## Water runaway threshold in a flowing HF reactor

### Problem

A single wafer of diameter $D$ carries a blanket thermal oxide of thickness $h_0$ on its front face. No oxide is exposed on its back or edge. The film is etched in hydrogen fluoride vapour by the overall reaction

$$\mathrm{SiO_2(s)+4\,HF(g)\longrightarrow SiF_4(g)+2\,H_2O(g)}. \tag{1}$$

The reactor has gas volume $V$ and is held at temperature $T$ and pressure $p$. Its outlet withdraws gas at a constant volumetric flow $Q>0$, measured at the reactor's $T$ and $p$. Water and HF are fed at the molar rates $Qc_{\rm in}$ and $Qc_{F,\rm in}$, where

$$c_{\rm in}=y_w\frac{p}{RT},\qquad c_{F,\rm in}=y_F\frac{p}{RT}$$

and $R$ is the gas constant. These are the concentrations that the reactor would hold without a wafer, and they are kept fixed when $Q$ is changed. Nitrogen makes up the rest of the feed. Its flow is adjusted to keep $p$ constant, and so replaces the one mole of gas that reaction (1) removes, on balance, per mole of oxide.

The model has four premises.

1. The gas is ideal and isothermal, HF is present as single molecules, and the reactor is well stirred. The water concentration $c_w$ and the HF concentration $c_F$ therefore have the same values at the wafer, in the volume and at the outlet.
2. The reaction products enter the gas at once. No water condenses or is stored on the wafer or the walls.
3. With HF in excess, the molar flux of oxide removal is $J=kc_w$ while oxide remains, with a constant $k$ that has the unit of a velocity. HF is counted as in excess when its fractional depletion $\delta=1-c_F/c_{F,\rm in}$ does not exceed $\delta_{\max}$.
4. At $t=0$ the oxide is exposed to gas of the feed composition, $c_w=c_{\rm in}$ and $c_F=c_{F,\rm in}$.

The rate coefficient and the oxide density are assumed parameters, so the numerical results belong to this model oxide and model reactor.

| Quantity | Symbol | Value |
|---|---|---|
| Wafer diameter | $D$ | 200 mm |
| Oxide thickness | $h_0$ | 100 nm |
| Gas volume | $V$ | 5000 cm³ |
| Temperature | $T$ | 320 K |
| Pressure | $p$ | 10 kPa |
| Nominal water mole fraction of the feed | $y_w$ | 0.0005 |
| Nominal HF mole fraction of the feed | $y_F$ | 0.4 |
| High flow | $Q_1$ | 120 cm³/s |
| Low flow | $Q_2$ | 30 cm³/s |
| Allowed HF depletion | $\delta_{\max}$ | 5 % |
| Mass of one SiO₂ formula unit | $m$ | 60 amu |
| Oxide density (assumed) | $\rho$ | 2.2 g/cm³ |
| Rate coefficient (assumed) | $k$ | 0.1 cm/s |

**(a)** Derive the steady water concentration, and find the threshold flow $Q_c$ at and below which no physical steady state exists.

**(b)** At the flow $Q_1$, find the steady water concentration and etch rate, and the sensitivity of the rate to flow, area and rate coefficient.

**(c)** Find the water concentration and the removed thickness as functions of time. Calculate the time needed to clear the film at $Q_1$, $Q_c$ and $Q_2$.

**(d)** Check that HF remains in excess in these three runs, and find the lowest flow at which the steady state of (a) meets the same condition.

**(e)** Replace the rate law by the assumed form $J=kc_wc_F/c_{F,\rm in}$, which is first order in HF as well. Find what becomes of the threshold, and recalculate the clearing time at $Q_2$.

### Solution

#### Derived data

The exposed area, the total gas concentration and the two feed concentrations are

- $A=\pi D^2/4$ = 314 cm²,
- $p/RT$ = 10000 Pa / (8.314 J mol⁻¹ K⁻¹ × 320 K) = 3.76 mol/m³,
- $c_{\rm in}$ = 0.0005 × 3.76 mol/m³ = 0.00188 mol/m³,
- $c_{F,\rm in}$ = 0.4 × 3.76 mol/m³ = 1.50 mol/m³.

With $N_A$ the Avogadro constant, the molar density of the oxide is

$n_{\rm ox}=\rho/(N_Am)$ = 2.2 g cm⁻³ / (60.0 g mol⁻¹) = 3.67 × 10⁴ mol/m³.

Let $h(t)$ be the thickness removed up to time $t$. Removing a layer $dh$ takes $n_{\rm ox}\,dh$ moles from each unit of area, so the etch rate is $v=dh/dt=J/n_{\rm ox}$. At the feed composition it is

$v_0=kc_{\rm in}/n_{\rm ox}$ = 0.00100 m/s × 0.00188 mol m⁻³ / (3.67 × 10⁴ mol m⁻³) = 0.0513 nm/s.

By premise 4 this is the initial rate at every flow.

#### (a) Steady state and threshold

The reactor holds $Vc_w$ moles of water. The feed adds $Qc_{\rm in}$ per unit time and the outlet removes $Qc_w$. The wafer loses $AJ$ moles of oxide per unit time, and by reaction (1) each of them releases two moles of water. Water sets the rate through the law $J=kc_w$, but it is not a reactant in (1), so the balance has no consumption term:

$$V\frac{dc_w}{dt}=Qc_{\rm in}-Qc_w+2AJ. \tag{2}$$

Every term has the unit mol/s. Inserting $J=kc_w$ gives

$$V\frac{dc_w}{dt}=Qc_{\rm in}-(Q-2Ak)\,c_w. \tag{3}$$

Production and removal are both proportional to $c_w$, with coefficients $2Ak$ and $Q$ that both have the unit of a volumetric flow. Setting the derivative to zero gives the condition $(Q-2Ak)c_w=Qc_{\rm in}$. For $Q>2Ak$ its solution is

$$\boxed{c_{w,s}=\frac{c_{\rm in}}{1-2Ak/Q}} \tag{4}$$

For $c_{\rm in}>0$ the right side of the steady condition is positive. At $Q=2Ak$ its left side vanishes for every finite $c_w$, so there is no solution. For $Q<2Ak$ the solution is negative and cannot be a concentration. With $c_{\rm in}>0$, the linear model thus has no finite, non-negative steady state for

$$\boxed{Q\le Q_c=2Ak} \tag{5}$$

In this range equation (3) gives $V\,dc_w/dt\ge Qc_{\rm in}$ for every $c_w\ge0$. The water concentration then rises for as long as oxide remains, and it would rise without bound if the supply of oxide were unlimited. This growth is what is meant here by water runaway.

For the given wafer,

$Q_c$ = 2 × 314 cm² × 0.1 cm/s = **62.8 cm³/s**.

At fixed $k$ the threshold contains neither $V$ nor $c_{\rm in}$. Drying the feed lowers the steady concentration (4) in proportion and leaves the threshold where it is.

Define the feedback ratio $g$ and, for $g<1$, the amplification $G$ by

$$g=\frac{Q_c}{Q}=\frac{2Ak}{Q},\qquad G=\frac{c_{w,s}}{c_{\rm in}}=\frac{1}{1-g}. \tag{6}$$

A water molecule stays in the stirred volume for a mean time $V/Q$, and during its stay it causes new water molecules to form at the rate $2Ak/V$. The product of these two quantities is $g$, which is therefore the mean number of new molecules that one molecule produces before it leaves. Each molecule in the feed gives rise to $1+g+g^2+\cdots$ molecules in all. This series sums to $G$ for $g<1$ and diverges for $g\ge1$, in agreement with (4) and (5).

#### (b) Steady operation at the high flow

At $Q_1$ the feedback ratio is

$g$ = 62.8 cm³ s⁻¹ / (120 cm³ s⁻¹) = 0.524,

so a steady state exists, with $G$ = 2.10. The concentration and the etch rate are

- $c_{w,s}=Gc_{\rm in}$ = 2.10 × 0.00188 mol/m³ = **0.00394 mol/m³**,
- $v_s=Gv_0$ = 2.10 × 0.0513 nm/s = **0.108 nm/s**.

The water partial pressure $c_wRT$ has risen from 5 Pa to 10.5 Pa. The feed supplies 2.26 × 10⁻⁷ mol/s of water and the wafer produces 2.48 × 10⁻⁷ mol/s, and the outlet carries off their sum, 4.73 × 10⁻⁷ mol/s. The fraction of the outgoing water that was made on the wafer is $2Akc_{w,s}/(Qc_{w,s})=g$.

For the sensitivities, write the steady rate in terms of the independent parameters:

$$v_s=\frac{kc_{\rm in}}{n_{\rm ox}}\,\frac{Q}{Q-2Ak}.$$

Logarithmic differentiation, with the other parameters held fixed, gives

$$\frac{\partial\ln v_s}{\partial\ln Q}=-(G-1),\qquad \frac{\partial\ln v_s}{\partial\ln A}=G-1,\qquad \frac{\partial\ln v_s}{\partial\ln k}=G. \tag{7}$$

At $Q_1$ the three values are −1.10, 1.10 and 2.10. The rate falls with increasing flow, because the flow flushes out the water that the wafer makes. It rises with exposed area, because each part of the wafer supplies water to all the others. All three sensitivities diverge as $Q$ approaches $Q_c$ from above.

If the same oxide were also exposed on the back of the wafer, $A$ would double and the threshold would become 126 cm³/s. This exceeds $Q_1$, so the flow that gives a steady state with one face exposed would give runaway with two.

#### (c) Time dependence and clearing time

Introduce the relative water concentration $u$ and the rate constant $\lambda$:

$$u=\frac{c_w}{c_{\rm in}},\qquad \lambda=\frac{Q-Q_c}{V}.$$

Equation (3) becomes

$$\frac{d(u-1)}{dt}=\frac{Q_c}{V}-\lambda\,(u-1),\qquad u(0)=1.$$

Multiplying by $e^{\lambda t}$ and integrating from $0$ to $t$ gives, for either sign of $\lambda$,

$$u(t)=1+\frac{Q_c}{V}\,\frac{1-e^{-\lambda t}}{\lambda}. \tag{8}$$

The etch rate is $v=v_0u$, and a second integration gives the removed thickness:

$$h(t)=v_0\left[t+\frac{Q_c}{V}\,\frac{\lambda t-1+e^{-\lambda t}}{\lambda^2}\right]. \tag{9}$$

At the threshold, the limit $\lambda\to0$ of these expressions is

$$u(t)=1+\frac{Q_ct}{V},\qquad h(t)=v_0\left(t+\frac{Q_ct^2}{2V}\right). \tag{10}$$

The clearing time $t_{\rm cl}$ is defined by $h(t_{\rm cl})=h_0$. Since $dh/dt=v_0u>0$, this equation has a single positive root.

**Above the threshold.** For $\lambda>0$, equation (8) relaxes to $1+Q_c/(Q-Q_c)=G$, so the steady state (4) is stable. At $Q_1$ the relaxation time is

$1/\lambda$ = 5000 cm³ / (57.2 cm³ s⁻¹) = 87.5 s.

It equals $G$ times the residence time $V/Q_1$ = 41.7 s, and so it too diverges at the threshold. Using $Q_c/(V\lambda)=G-1=gG$, equation (9) can be written

$$h(t)=v_s\left[t-\frac{g}{\lambda}\left(1-e^{-\lambda t}\right)\right].$$

After the transient, the etch lags behind one at the constant rate $v_s$ by $g/\lambda$ = 45.8 s. Etching at $v_s$ throughout would take $h_0/v_s$ = 930 s, and the root of (9) is $t_{\rm cl}$ = **975 s**.

**At the threshold.** The outlet removes water at the rate at which the wafer makes it, so the water of the feed accumulates and $u$ grows linearly. The quadratic in (10) has the positive root

$$t_{\rm cl}=\frac{V}{Q_c}\left(\sqrt{1+\frac{2Q_ch_0}{Vv_0}}-1\right).$$

With $V/Q_c$ = 79.6 s and $h_0/v_0$ = 1951 s, this gives $t_{\rm cl}$ = **483 s**.

**Below the threshold.** For $\lambda<0$, equation (8) reads

$$u(t)=1+\frac{Q_c}{Q_c-Q}\left(e^{|\lambda|t}-1\right),$$

and the growth is exponential. At $Q_2$ the time for the exponential to grow by a factor $e$ is

$1/|\lambda|$ = 5000 cm³ / (32.8 cm³ s⁻¹) = 152 s.

Solving $h(t_{\rm cl})=h_0$ numerically with (9) gives $t_{\rm cl}$ = **330 s**.

In all three cases $u$ increases until the film clears. Afterwards $J=0$, and by (2) the difference $u-1$ decays with the time constant $V/Q$. The values at clearing are therefore the peak values of each run.

| Flow | $g$ | $t_{\rm cl}$ (s) | Peak $u$ | Peak water pressure (Pa) | Peak etch rate (nm/s) |
|---|---|---|---|---|---|
| $Q_1$ | 0.524 | 975 | 2.10 | 10.5 | 0.108 |
| $Q_c$ | 1 | 483 | 7.07 | 35.4 | 0.363 |
| $Q_2$ | 2.09 | 330 | 15.8 | 79.0 | 0.809 |

The same threshold governs a dry feed. If $c_{\rm in}=0$ and the reactor starts with a trace of water, equation (3) gives $c_w(t)=c_w(0)\,e^{-\lambda t}$. The trace is washed out for $Q>Q_c$, persists at $Q=Q_c$ and grows for $Q<Q_c$.

#### (d) The excess of HF

Reaction (1) consumes four moles of HF per mole of oxide, so

$$V\frac{dc_F}{dt}=Q\,(c_{F,\rm in}-c_F)-4AJ. \tag{11}$$

Adding twice equation (2) to equation (11) eliminates $J$:

$$V\frac{d}{dt}(c_F+2c_w)=Q\left[(c_{F,\rm in}+2c_{\rm in})-(c_F+2c_w)\right].$$

By premise 4 the bracket is zero at $t=0$, and it therefore stays zero. Whatever the rate law, $c_F=c_{F,\rm in}-2(c_w-c_{\rm in})$, or

$$\delta=\varepsilon\,(u-1),\qquad \varepsilon=\frac{2c_{\rm in}}{c_{F,\rm in}}. \tag{12}$$

Here $\varepsilon=2y_w/y_F$ = 0.00250. The peak values of $u$ give depletions of **0.275 %** at $Q_1$, **1.52 %** at $Q_c$ and **3.70 %** at $Q_2$. All three are below $\delta_{\max}$, so each film clears with HF still in excess, including the one etched in runaway.

In the steady state (4), $u-1=Q_c/(Q-Q_c)$. The condition $\delta\le\delta_{\max}$ then becomes

$$Q\ge Q_c\left(1+\frac{\varepsilon}{\delta_{\max}}\right), \tag{13}$$

and the lowest admissible flow is 62.8 cm³/s × 1.05 = **66.0 cm³/s**. Between $Q_c$ and this flow, equation (4) has a positive solution, but that solution violates the excess condition of premise 3.

The finite film also limits how much water can build up. Put $J=n_{\rm ox}\,dh/dt$ in (2), integrate over time and divide by $2An_{\rm ox}$:

$$h(t)=h_*\left[u-1+\frac{Q}{V}\int_0^t(u-1)\,dt'\right],\qquad h_*=\frac{Vc_{\rm in}}{2An_{\rm ox}}. \tag{14}$$

The first part of the bracket, $u-1$, counts the product water still in the reactor, and the integral counts the product water that has left. The length $h_*$ = 4.08 nm is the oxide thickness whose removal yields as much water as the reactor holds initially. For any rate law with $J\ge0$, equation (2) gives $du/dt\ge0$ at $u=1$, so $u$ cannot fall below 1 and the integral is non-negative. Since $h\le h_0$,

$$u\le1+\frac{h_0}{h_*}. \tag{15}$$

For this film $u$ cannot exceed 25.5 at any flow.

#### (e) Rate law with HF depletion

By (12), the new rate law is $J=kc_{\rm in}\,u\,[1-\varepsilon(u-1)]$. Inserting it in (2) and dividing by $Qc_{\rm in}$ gives

$$\frac{V}{Q}\frac{du}{dt}=1-u+gu\,[1-\varepsilon(u-1)]=g\varepsilon\,(u_+-u)(u-u_-), \tag{16}$$

where the roots of the quadratic are

$$u_\pm=\frac{b\pm w}{2g\varepsilon},\qquad b=g(1+\varepsilon)-1,\qquad w=\sqrt{b^2+4g\varepsilon}. \tag{17}$$

Their product is $-1/(g\varepsilon)$, so $u_+$ is positive and $u_-$ is negative. The right side of (16) equals $g>0$ at $u=1$. It equals $-1/\varepsilon<0$ at $u=1+1/\varepsilon$, where the HF would be used up. The root $u_+$ lies between these points, and $u$ rises monotonically towards it while oxide remains. With this rate law a stable, finite steady state exists at every flow.

The threshold reappears in the way $u_+$ behaves as $\varepsilon\to0$.

- For $g<1$, write the root as $u_+=2/(w-b)$. Since $b\to g-1$ and $w\to1-g$, it tends to $1/(1-g)$, which is equation (4).
- For $g=1$, the root is $u_+=\tfrac12+\sqrt{\tfrac14+1/\varepsilon}$, which grows as $\varepsilon^{-1/2}$.
- For $g>1$, both $b$ and $w$ tend to $g-1$, so $\varepsilon u_+\to1-1/g$. The depletion tends to $1-Q/Q_c$ and the water concentration to $\tfrac12c_{F,\rm in}(1-Q/Q_c)$.

In this limit the water feed sets the steady water concentration above the threshold flow, and the HF feed sets it below. In the second case HF is depleted until the effective coefficient $k(1-\delta)$ satisfies $2Ak(1-\delta)=Q$. For the given $\varepsilon$, equations (4), (17) and (12) yield the following steady states.

| Flow | $u$ from (4) | $u_+$ from (17) | $\delta$ at $u_+$ (%) |
|---|---|---|---|
| $Q_1$ | 2.099 | 2.093 | 0.273 |
| $Q_c$ | none | 20.5 | 4.88 |
| $Q_2$ | none | 211 | 52.5 |

At $Q_2$ the steady value $u_+$ exceeds the bound (15), so the film is gone before this state can be reached. The clearing time must come from the transient. Separating the variables in (16), and using partial fractions with $g\varepsilon(u_+-u_-)=w$, gives

$$t(u)=\frac{V}{Qw}\ln\frac{(u-u_-)(u_+-1)}{(1-u_-)(u_+-u)}. \tag{18}$$

The integral in (14) is converted to one over $u$ by means of (16). The decomposition

$$\frac{u-1}{(u_+-u)(u-u_-)}=\frac{1}{u_+-u_-}\left(\frac{u_+-1}{u_+-u}-\frac{1-u_-}{u-u_-}\right)$$

then leads to

$$\frac{h(u)}{h_*}=u-1+\frac{1}{w}\left[(u_+-1)\ln\frac{u_+-1}{u_+-u}-(1-u_-)\ln\frac{u-u_-}{1-u_-}\right]. \tag{19}$$

At $Q_2$ the constants are $w$ = 1.109, $u_+$ = 210.9, $u_-$ = −0.905 and $V/Q_2$ = 167 s. Setting (19) equal to $h_0/h_*$ = 24.5 gives $u$ = 15.6 at clearing, and (18) then gives $t_{\rm cl}$ = **335 s**.

This is 1.6 % longer than the 330 s of the linear model. Under either rate law the water concentration at $Q_2$ is still rising when the film clears, and the rise ends because the oxide runs out.

The plot below shows the steady state $u_+$ of (17) and the peak $u$ of the linear model against the flow, for $\varepsilon$ = 0.00250, $h_0$ = 100 nm and $V$ = 5000 cm³. Well above $Q_c$ = 62.8 cm³/s the two curves nearly coincide, because the reactor settles before the film clears and little HF is consumed. As the flow is lowered through $Q_c$, $u_+$ climbs steeply to values set by the HF feed, while the peak stays below the bound (15) of 25.5.

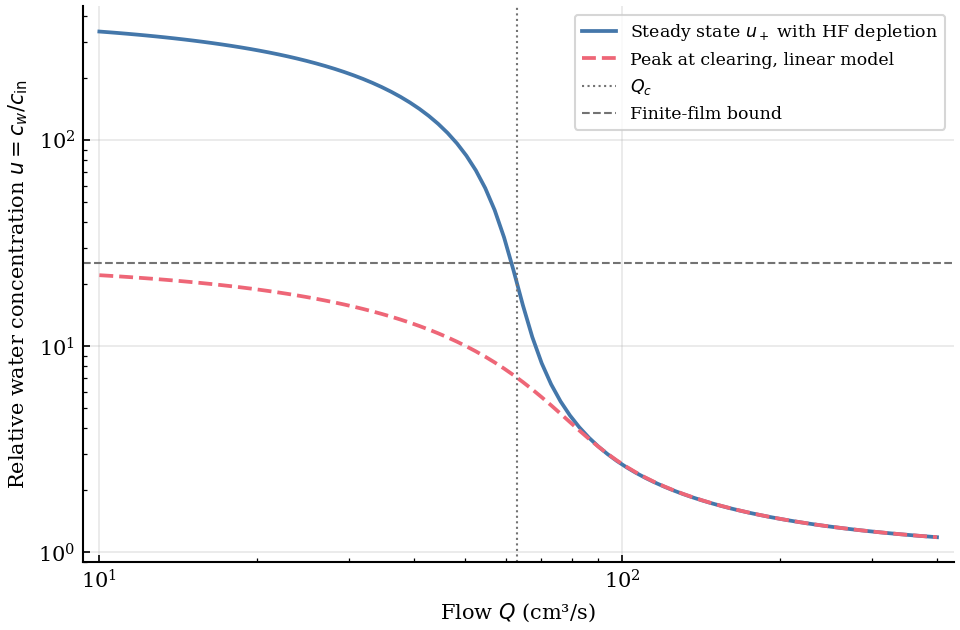

